# Photon subtraction and addition: moments and Wigner negativity

Photon subtraction and photon addition are conditional operations that apply the annihilation or the creation operator to a state of light. Both reweight the photon-number distribution, so the new mean depends on the fluctuations of the input. Both can produce a Wigner function with negative values, and these survive loss only if more than half of the light is kept.

## Premises and conventions

**Mode.** The light occupies one bosonic mode with $[a,a^\dagger]=1$ and number operator $\hat n=a^\dagger a$. Its state $\rho$ has photon-number probabilities $p_k=\langle k|\rho|k\rangle$, mean $\bar n>0$ and variance $\sigma^2$. All moments used are taken to be finite. The generating function, the factorial moments and the second-order coherence are

$$G(z)=\sum_{k=0}^\infty p_kz^k,\qquad F_m=\langle a^{\dagger m}a^m\rangle=G^{(m)}(1),\qquad g^{(2)}=\frac{F_2}{\bar n^2},$$

with $|z|\le1$.

**Operations.** The photon-subtracted and photon-added states are

$$\rho_-=\frac{a\rho a^\dagger}{\bar n},\qquad \rho_+=\frac{a^\dagger\rho a}{1+\bar n}. \tag{1}$$

Their properties carry the labels $-$ and $+$.

**Phase space.** With $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$ and $\chi(\xi)=\mathrm{Tr}[\rho D(\xi)]$, the Wigner function has the two equivalent standard forms

$$W(\alpha)=\frac1{\pi^2}\int\chi(\xi)\,e^{\alpha\xi^*-\alpha^*\xi}\,d^2\xi=\frac2\pi\,\mathrm{Tr}\!\left[\rho\,D(\alpha)(-1)^{\hat n}D^\dagger(\alpha)\right]. \tag{2}$$

Here $d^2\alpha=d(\mathrm{Re}\,\alpha)\,d(\mathrm{Im}\,\alpha)$, and $W$ integrates to 1. A coherent state $|\beta\rangle$ has $W=(2/\pi)e^{-2|\alpha-\beta|^2}$.

**Loss.** An efficiency $\eta$, with $0<\eta\le1$, means passage through a beam splitter of transmissivity $\eta$ whose second input is vacuum and whose reflected output is discarded. The loss acts after the subtraction or addition. The resulting Wigner function is $W_\eta$.

**Inputs.** Three states of mean $\bar n$ are treated:

- the coherent state $|\beta\rangle$, with $|\beta|^2=\bar n$;
- the thermal state $\rho_{\rm th}=\int P(\beta)\,|\beta\rangle\langle\beta|\,d^2\beta$, with $P(\beta)=e^{-|\beta|^2/\bar n}/(\pi\bar n)$;
- the squeezed vacuum $S|0\rangle$, with $S=\exp[r(a^2-a^{\dagger2})/2]$, $r>0$ and $\bar n=\sinh^2r$.

## Results

**A. Means.** The states (1) are the weak-coupling limits of heralding with a beam splitter and with a parametric amplifier. Their means are

$$\bar n_-=g^{(2)}\bar n=\bar n-1+\frac{\sigma^2}{\bar n},\qquad \bar n_+=\bar n+1+\frac{\sigma^2}{1+\bar n}. \tag{3}$$

Subtraction raises the mean if and only if $g^{(2)}>1$. Addition raises it by at least one photon.

**B. The three inputs.**

| Input | $\sigma^2$ | $g^{(2)}$ | $\bar n_-$ | $\bar n_+$ |
|---|---|---|---|---|
| Coherent | $\bar n$ | $1$ | $\bar n$ | $\bar n+1+\bar n/(1+\bar n)$ |
| Thermal | $\bar n(1+\bar n)$ | $2$ | $2\bar n$ | $2\bar n+1$ |
| Squeezed vacuum | $2\bar n(1+\bar n)$ | $3+1/\bar n$ | $3\bar n+1$ | $3\bar n+1$ |

On squeezed vacuum both operations give the same state, the squeezed one-photon state:

$$aS|0\rangle=-\sinh r\;S|1\rangle,\qquad a^\dagger S|0\rangle=\cosh r\;S|1\rangle. \tag{4}$$

**C. The origin after loss.** A state with generating function $G$ has

$$W_\eta(0)=\frac2\pi\,G(1-2\eta). \tag{5}$$

For $S|1\rangle$, with $\bar n$ the mean of the squeezed vacuum from which it was made,

$$W_\eta(0)=\frac2\pi\,\frac{1-2\eta}{[1+4\eta(1-\eta)\bar n]^{3/2}}, \tag{6}$$

which is negative if and only if $\eta>1/2$, whatever the squeezing.

**D. The threshold in the whole plane.** For $\eta\le1/2$, every state has $W_\eta\ge0$ everywhere. A state with zero vacuum probability has $W_\eta<0$ somewhere if and only if $\eta>1/2$; this covers every photon-added state. Subtraction from a mixture of coherent states leaves $W_\eta$ positive at every efficiency.

**E. Thermal input.** With $s=1+2\eta\bar n$,

$$W_{\eta,-}(\alpha)=\frac{2}{\pi s^3}\left[s+4\eta\bar n|\alpha|^2\right]e^{-2|\alpha|^2/s}, \tag{7}$$

$$W_{\eta,+}(\alpha)=\frac{2}{\pi s^3}\left[(1-2\eta)s+4\eta(1+\bar n)|\alpha|^2\right]e^{-2|\alpha|^2/s}. \tag{8}$$

**F. Finite tap.** Let thermal light meet a beam splitter of reflectivity $R$ and transmissivity $T=1-R$. The reflected light falls on an on–off detector of efficiency $\eta_d$ without dark counts. The click probability $q$ and the conditional means of the transmitted light are

$$q=\frac{\eta_dR\bar n}{1+\eta_dR\bar n},\qquad \bar n_{\rm click}=(2-q)\,T\bar n,\qquad \bar n_{\rm no}=(1-q)\,T\bar n. \tag{9}$$

## Proofs

### Heralding and moments (A)

A beam splitter couples the mode to a second mode $b$, initially in vacuum, and replaces $a^\dagger$ by $\sqrt T\,a^\dagger+\sqrt R\,b^\dagger$. Applying the binomial theorem to $|k\rangle=a^{\dagger k}|0\rangle/\sqrt{k!}$ gives

$$|k,0\rangle\;\to\;\sum_{j=0}^k\sqrt{\binom kj R^jT^{k-j}}\;|k-j,j\rangle. \tag{10}$$

Finding one photon in $b$ selects the term $j=1$, whose amplitude is $\sqrt{kR}\,T^{(k-1)/2}$. Since $a|k\rangle=\sqrt k\,|k-1\rangle$, the signal is acted on by the operator $\sqrt R\,T^{\hat n/2}a$. The event has probability $RG'(T)$, and the normalised state is

$$\frac{T^{\hat n/2}\,a\rho a^\dagger\,T^{\hat n/2}}{G'(T)}.$$

As $R\to0$, $T\to1$ and $G'(T)\to\bar n$, so this state tends to $\rho_-$.

A parametric amplifier acts as $\exp[\lambda(a^\dagger b^\dagger-ab)]$. To first order in the real coupling $\lambda$ it turns $|\psi\rangle|0\rangle$ into $|\psi\rangle|0\rangle+\lambda\,a^\dagger|\psi\rangle|1\rangle$. Finding one photon in $b$ therefore applies $a^\dagger$ in the limit $\lambda\to0$. Normalising with $\langle aa^\dagger\rangle=1+\bar n$ gives $\rho_+$.

The diagonal elements of (1) are

$$p_k^-=\frac{(k+1)\,p_{k+1}}{\bar n},\qquad p_k^+=\frac{k\,p_{k-1}}{1+\bar n},\qquad p_0^+=0.$$

Each operation thus weights the distribution by a factor linear in the photon number and shifts it by one. Multiplying by $z^k$ and summing gives

$$G_-(z)=\frac{G'(z)}{\bar n},\qquad G_+(z)=\frac{zG(z)+z^2G'(z)}{1+\bar n}. \tag{11}$$

Differentiate $m\ge1$ times at $z=1$. By the Leibniz rule, $zG$ contributes $F_m+mF_{m-1}$ and $z^2G'$ contributes $F_{m+1}+2mF_m+m(m-1)F_{m-1}$. Hence

$$F_m^-=\frac{F_{m+1}}{\bar n},\qquad F_m^+=\frac{F_{m+1}+(2m+1)F_m+m^2F_{m-1}}{1+\bar n}. \tag{12}$$

For $m=1$, with $F_0=1$ and $F_1=\bar n$, these read $\bar n_-=F_2/\bar n=g^{(2)}\bar n$ and $\bar n_+=(F_2+3\bar n+1)/(1+\bar n)$. Inserting $F_2=\sigma^2+\bar n^2-\bar n$ yields (3). The bound $\bar n_+\ge\bar n+1$ follows from $\sigma^2\ge0$.

### The three inputs (B)

**Coherent state.** The distribution is Poissonian, so $G=e^{\bar n(z-1)}$ and $F_2=\bar n^2$. This gives $\sigma^2=\bar n$ and $g^{(2)}=1$. Because $a|\beta\rangle=\beta|\beta\rangle$, subtraction leaves the whole state unchanged.

**Thermal state.** The average over the phase of $\beta$ removes the off-diagonal elements in the number basis. With $I=|\beta|^2$, the diagonal ones are

$$p_k=\int_0^\infty\frac{e^{-I/\bar n}}{\bar n}\,\frac{e^{-I}I^k}{k!}\,dI=\frac{\bar n^k}{(1+\bar n)^{k+1}}.$$

Summing the geometric series and using (11) gives

$$G=\frac1{1+\bar n(1-z)},\qquad G_-=G^2,\qquad G_+=zG^2. \tag{13}$$

Differentiation gives $F_m=m!\,\bar n^m$, so $g^{(2)}=2$ and $\sigma^2=\bar n(1+\bar n)$. Since $G_+=zG_-$, the added distribution is the subtracted one moved up by one photon, and the means are $2\bar n$ and $2\bar n+1$. Equation (12) with $m=2$ gives $F_2^-=6\bar n^2$ and $F_2^+=2\bar n(3\bar n+2)$, so

$$g^{(2)}_-=\frac32,\qquad g^{(2)}_+=\frac{2\bar n(3\bar n+2)}{(2\bar n+1)^2}. \tag{14}$$

**Squeezed vacuum.** The operator $a(r)=S^\dagger aS$ obeys $da(r)/dr=-a^\dagger(r)$ with $a(0)=a$. The solution is

$$S^\dagger aS=a\cosh r-a^\dagger\sinh r.$$

Therefore $aS|0\rangle=S(a\cosh r-a^\dagger\sinh r)|0\rangle=-\sinh r\,S|1\rangle$. The adjoint relation gives the second half of (4). The squared norm of $aS|0\rangle$ confirms $\bar n=\sinh^2r$.

To find the distribution, note that $SaS^\dagger=a\cosh r+a^\dagger\sinh r$ annihilates $S|0\rangle$. The amplitudes $c_k=\langle k|S|0\rangle$ thus satisfy $c_1=0$ and

$$\sqrt{k+1}\,c_{k+1}=-\tanh r\,\sqrt k\,c_{k-1}.$$

All odd amplitudes vanish, and the even probabilities are $p_{2j}=p_0\binom{2j}{j}(\tfrac14\tanh^2r)^j$. The binomial series sums these to $G=p_0(1-z^2\tanh^2r)^{-1/2}$, and $G(1)=1$ fixes $p_0=1/\cosh r$. With $\cosh^2r=1+\bar n$ and (11),

$$G=\frac1{[1+\bar n(1-z^2)]^{1/2}},\qquad G_-=G_+=\frac{z}{[1+\bar n(1-z^2)]^{3/2}}. \tag{15}$$

The function $G_-$ is odd in $z$, so $S|1\rangle$ contains no even photon numbers. Its slope at $z=1$ is $3\bar n+1$. Then $F_2=\bar n(3\bar n+1)$, which gives $g^{(2)}=3+1/\bar n$ and $\sigma^2=2\bar n(1+\bar n)$. Inserting the three variances in (3) completes the table.

### The origin after loss (C)

By (10), $k$ photons are divided binomially between the two outputs of a beam splitter. Different $k$ lead to different total photon numbers, so coherences between them do not enter the joint counting probabilities. Give each transmitted photon a factor $z$ and each reflected photon a factor $w$. The joint generating function is

$$\sum_kp_k(Tz+Rw)^k=G(Tz+Rw). \tag{16}$$

Discarding the reflected light means setting $w=1$. With $T=\eta$, the state after loss has the generating function $G(1-\eta+\eta z)$. Loss therefore multiplies $F_m$ by $\eta^m$ and leaves $g^{(2)}$ unchanged.

By (2), the Wigner function at the origin is $2/\pi$ times the mean parity, and the mean parity is the generating function at $z=-1$. This proves (5). Inserting (15) and using $1-(1-2\eta)^2=4\eta(1-\eta)$ gives (6). The denominator of (6) is positive, so the sign is that of $1-2\eta$.

The same sign holds for every state made of odd photon numbers, because each term $p_k(1-2\eta)^k$ in (5) is then an odd power. At $\eta=1$ such a state has $W(0)=-2/\pi$. For $1/2<\eta<1$, the magnitude of (6) decreases with increasing $\bar n$: stronger squeezing makes the negative value shallower without moving the threshold.

### The threshold in the whole plane (D)

The Husimi function $Q(\alpha)=\langle\alpha|\rho|\alpha\rangle/\pi$ is non-negative, and $Q(0)=p_0/\pi$. It is the Fourier transform, in the convention of (2), of the antinormally ordered characteristic function $\chi_Q(\xi)=\chi(\xi)e^{-|\xi|^2/2}$.

After loss the mode operator is $\sqrt\eta\,a-\sqrt{1-\eta}\,b$. Its displacement operator factorises into one for $a$ and one for $b$, and the vacuum average of the second is $e^{-(1-\eta)|\xi|^2/2}$. Thus

$$\chi_\eta(\xi)=\chi(\sqrt\eta\,\xi)\,e^{-(1-\eta)|\xi|^2/2}=\chi_Q(\sqrt\eta\,\xi)\,e^{-(1-2\eta)|\xi|^2/2}. \tag{17}$$

The transform of $\chi_Q(\sqrt\eta\,\xi)$ is $Q(\alpha/\sqrt\eta)/\eta$. For $v>0$, the transform of $e^{-v|\xi|^2}$ is the positive Gaussian $e^{-|\alpha|^2/v}/(\pi v)$. A product of characteristic functions transforms into a convolution.

For $\eta<1/2$, equation (17) makes $W_\eta$ the convolution of a non-negative function with a Gaussian of $v=(1-2\eta)/2$, so $W_\eta\ge0$. For $\eta=1/2$ it gives $W_\eta(\alpha)=2Q(\sqrt2\,\alpha)\ge0$.

For $\eta>1/2$, move the Gaussian factor in (17) to the other side. The scaled Husimi function is then the convolution of $W_\eta$ with a Gaussian of $v=(2\eta-1)/2$. Evaluating this at the origin gives

$$p_0=\frac{2\eta}{2\eta-1}\int W_\eta(\alpha)\exp\!\left(-\frac{2|\alpha|^2}{2\eta-1}\right)d^2\alpha, \tag{18}$$

where $p_0$ is the vacuum probability before the loss. The function $W_\eta$ is continuous and not identically zero. If it were nowhere negative, the integral would be positive. Hence $p_0=0$ forces $W_\eta<0$ somewhere. Since $p_0^+=0$, this applies to every photon-added state.

Finally, let $\rho$ be a mixture of coherent states with a probability density $P(\beta)$. Subtraction replaces $P$ by $|\beta|^2P/\bar n$, again a probability density. Loss maps $|\beta\rangle$ to $|\sqrt\eta\,\beta\rangle$. So $W_{\eta,-}$ is an average of the positive Gaussians $(2/\pi)e^{-2|\alpha-\sqrt\eta\beta|^2}$ and is itself positive.

### Thermal input (E)

Averaging the same Gaussians over the thermal $P(\beta)$ adds the mean square widths $1/2$ and $\eta\bar n$, whose sum is $s/2$. The thermal state after loss therefore has

$$W_{\eta,\rm th}(\alpha)=\frac2{\pi s}\,e^{-2|\alpha|^2/s}. \tag{19}$$

From (13), $\partial G/\partial\bar n=-(1-z)G^2$, and consequently

$$G_\pm=G+\kappa_\pm\frac{\partial G}{\partial\bar n},\qquad \kappa_-=\bar n,\quad\kappa_+=1+\bar n.$$

The states $\rho_{\rm th}$ and $\rho_\pm$ are diagonal in the number basis, so their generating functions determine them, and $\rho_\pm=\rho_{\rm th}+\kappa_\pm\,\partial\rho_{\rm th}/\partial\bar n$. Loss and the Wigner transform are linear, so the same relation holds for $W_\eta$. With $\partial s/\partial\bar n=2\eta$,

$$W_{\eta,\pm}=W_{\eta,\rm th}\left[1-\frac{2\eta\kappa_\pm}{s}+\frac{4\eta\kappa_\pm|\alpha|^2}{s^2}\right].$$

Since $s-2\eta\kappa_-=1$ and $s-2\eta\kappa_+=1-2\eta$, this is (7) and (8).

For $\eta>1/2$, the function (8) is negative in the disc $|\alpha|<\alpha_0$, where

$$\alpha_0^2=\frac{(2\eta-1)s}{4\eta(1+\bar n)}. \tag{20}$$

Define the negative volume $V_{\rm neg}$ as minus the integral of $W_{\eta,+}$ over this disc. Put $y=2|\alpha|^2/s$, so that $d^2\alpha=\tfrac12\pi s\,dy$ after the angular integration. The edge lies at $y_0=(2\eta-1)/[2\eta(1+\bar n)]$, and

$$V_{\rm neg}=\frac{2\eta(1+\bar n)}{s}\int_0^{y_0}(y_0-y)e^{-y}dy=\frac{2\eta(1+\bar n)}{s}\left(y_0-1+e^{-y_0}\right). \tag{21}$$

### Finite tap (F)

The detector registers each photon independently, so it stays silent on $j$ photons with probability $(1-\eta_d)^j$. Setting $w=1-\eta_d$ in (16) gives the unnormalised generating function of the transmitted light for silent trials, $G(Tz+R-\eta_dR)$.

For the thermal $G$ of (13), its value at $z=1$ is $1/(1+\eta_dR\bar n)=1-q$, which gives the click probability in (9). Its slope there is $T\bar n(1-q)^2$, and division by $1-q$ gives $\bar n_{\rm no}$.

All trials together have the mean $T\bar n$. The trials with a click therefore contribute $T\bar n[1-(1-q)^2]=T\bar n\,q(2-q)$, and division by $q$ gives $\bar n_{\rm click}$. As $R\to0$, this tends to $2\bar n$. At any $R$,

$$q\,\bar n_{\rm click}+(1-q)\,\bar n_{\rm no}=T\bar n.$$

The rise of the heralded mean is thus a selection of brighter trials, balanced by the lower mean of the rejected ones.

## Illustration: pseudo-thermal light from rotating ground glass

Model the light scattered from a laser beam by a rotating ground-glass disc as follows. One spatial and temporal mode is selected, and in each trial it is in a coherent state $|\beta\rangle$. The amplitude $\beta$ is a sum of many independent, identically distributed contributions of finite variance and uniformly random phase, which the rotation renews between trials. In the limit of many contributions, the central limit theorem makes $\beta$ a circular complex Gaussian variable. The ensemble of trials is then the state $\rho_{\rm th}$.

The assumed parameters of the model are a mean $\bar n$ = 1.5, a tap reflectivity $R$ = 0.05, a detector efficiency $\eta_d$ = 0.6, and two values of the efficiency $\eta$ after heralding, 0.8 and 0.4.

By (9), the detector clicks with probability $q$ = 0.0431. The transmitted mean is 1.425 photons over all trials, 2.789 after a click and 1.364 without one. A click raises the mean by the factor $2-q$ = 1.96, compared with the factor 2 of the weak-tap limit.

For the weak-coupling states (1), the means follow from (3), the coherences from (14), and the values at the origin from (7), (8) and (19):

| State | Mean before loss | $g^{(2)}$ | $W_\eta(0)$ at $\eta$ = 0.8 | $W_\eta(0)$ at $\eta$ = 0.4 |
|---|---|---|---|---|
| Pseudo-thermal | 1.5 | 2 | 0.187 | 0.289 |
| Photon-subtracted | 3.0 | 3/2 | 0.0551 | 0.132 |
| Photon-added | 4.0 | 1.22 | −0.0330 | 0.0263 |

Subtraction doubles the mean of the model light and leaves its Wigner function positive. Addition at $\eta$ = 0.8 gives a negative disc of radius $\alpha_0$ = 0.505 and a negative volume $V_{\rm neg}$ = 0.0126, by (20) and (21), although this state still has $g^{(2)}>1$. At $\eta$ = 0.4, below the threshold of $1/2$, the Wigner function of the photon-added state is positive in the whole plane.

A common zero at $\eta=1/2$ marks the threshold for the photon-added thermal state and for the squeezed one-photon state $S|1\rangle$ in the plot of $W_\eta(0)$ against the efficiency, drawn from (6)–(8) and (19) for inputs of mean $\bar n$ = 1.5. Without loss, $S|1\rangle$ reaches $-2/\pi$, whereas the photon-added thermal state reaches only −0.0398. The thermal and the photon-subtracted thermal states stay positive at every efficiency.

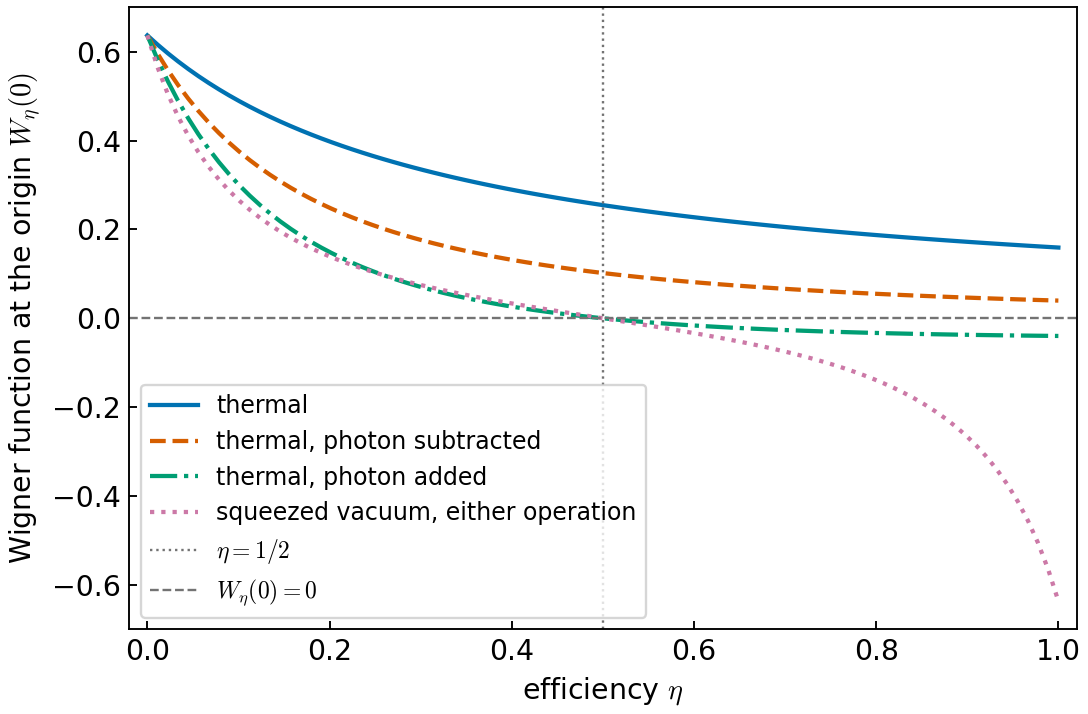

